**Exercise**

Layers B and C are model honeycomb sheets with two orbitals per cell, described by tight binding. They share the same bond length, hopping $t$ and strain sensitivity, and differ only in $\Delta$, the energy difference between their two sites. The coefficient $e_{11}$ is the in-plane polarization produced per unit strain along a bond, at fixed width and without internal relaxation of the atoms.

Each wavevector contributes to $e_{11}$ in proportion to

$$\frac{\Delta\, m}{E^3},\qquad E=\sqrt{\Delta^2/4+|f|^2}.$$

Here $m$ does not depend on $\Delta$, and $f$ is the summed hopping between the two sites, with $|f|=0$ at K and $|f|=t$ at M. The "large gap" curve replaces $E$ by $\Delta/2$ everywhere. M lies at $qa\approx1.21$, the right edge of panels (b) and (c).

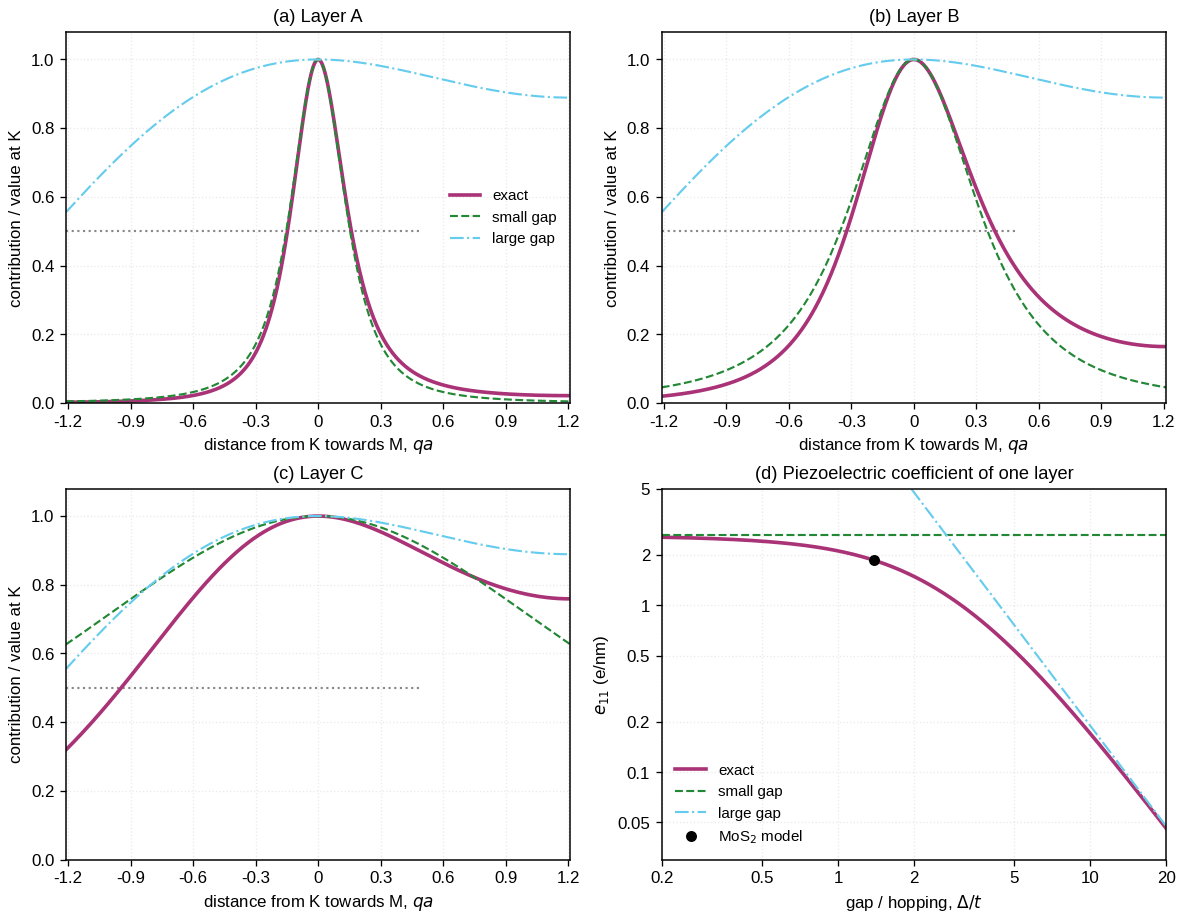

1. Find $\Delta/t$ for layers B and C. Is either of them the MoS₂ model?
2. Which has the larger $e_{11}$, and by what factor?
3. Account for this factor using the contribution at K and the share of the Brillouin zone that takes part.

**Solution**

**1.** Divide the magenta curve by the light blue one. The unknown $m$ cancels, and at M the quotient is

$$R=\left(1+\frac{4t^2}{\Delta^2}\right)^{-3/2}\quad\Rightarrow\quad \frac{\Delta}{t}=\frac{2}{\sqrt{R^{-2/3}-1}}.$$

At the right edge, light blue stands at 0.89 in both panels.

- Layer B: magenta reads 0.16, so $R=0.18$ and $\Delta/t\approx1.4$.
- Layer C: magenta reads 0.76, so $R=0.854$ and $\Delta/t\approx6.0$. A reading error of 0.01 shifts this by about 0.3.

Drop a vertical line from the black point in panel (d) to the axis: it identifies layer B as the MoS₂ model.

**2.** On the magenta curve of panel (d), these gaps give about 1.9 e/nm for B and 0.4 e/nm for C. Layer B responds more strongly, by a factor of $1.9/0.4\approx5$.

**3.** Panels (b) and (c) are each scaled to their own value at K, which hides the absolute strength. There $E=\Delta/2$, so the contribution is proportional to $1/\Delta^2$. At K, layer B is therefore stronger by $(6.0/1.4)^2\approx18$.

Its total is only about 5 times larger, so the effective area of the zone taking part must be about $18/5\approx4$ times larger in C. The broad magenta curve in (c) shows this spreading along one line through the zone.

The same bookkeeping explains the left end of panel (d). For small gaps, the peak's width in $q$ shrinks as $\Delta$, so its area in the two-dimensional zone shrinks as $\Delta^2$. The height at K grows as $1/\Delta^2$. The product stays constant, and the magenta curve levels off: ever fewer electronic states carry an almost unchanged response.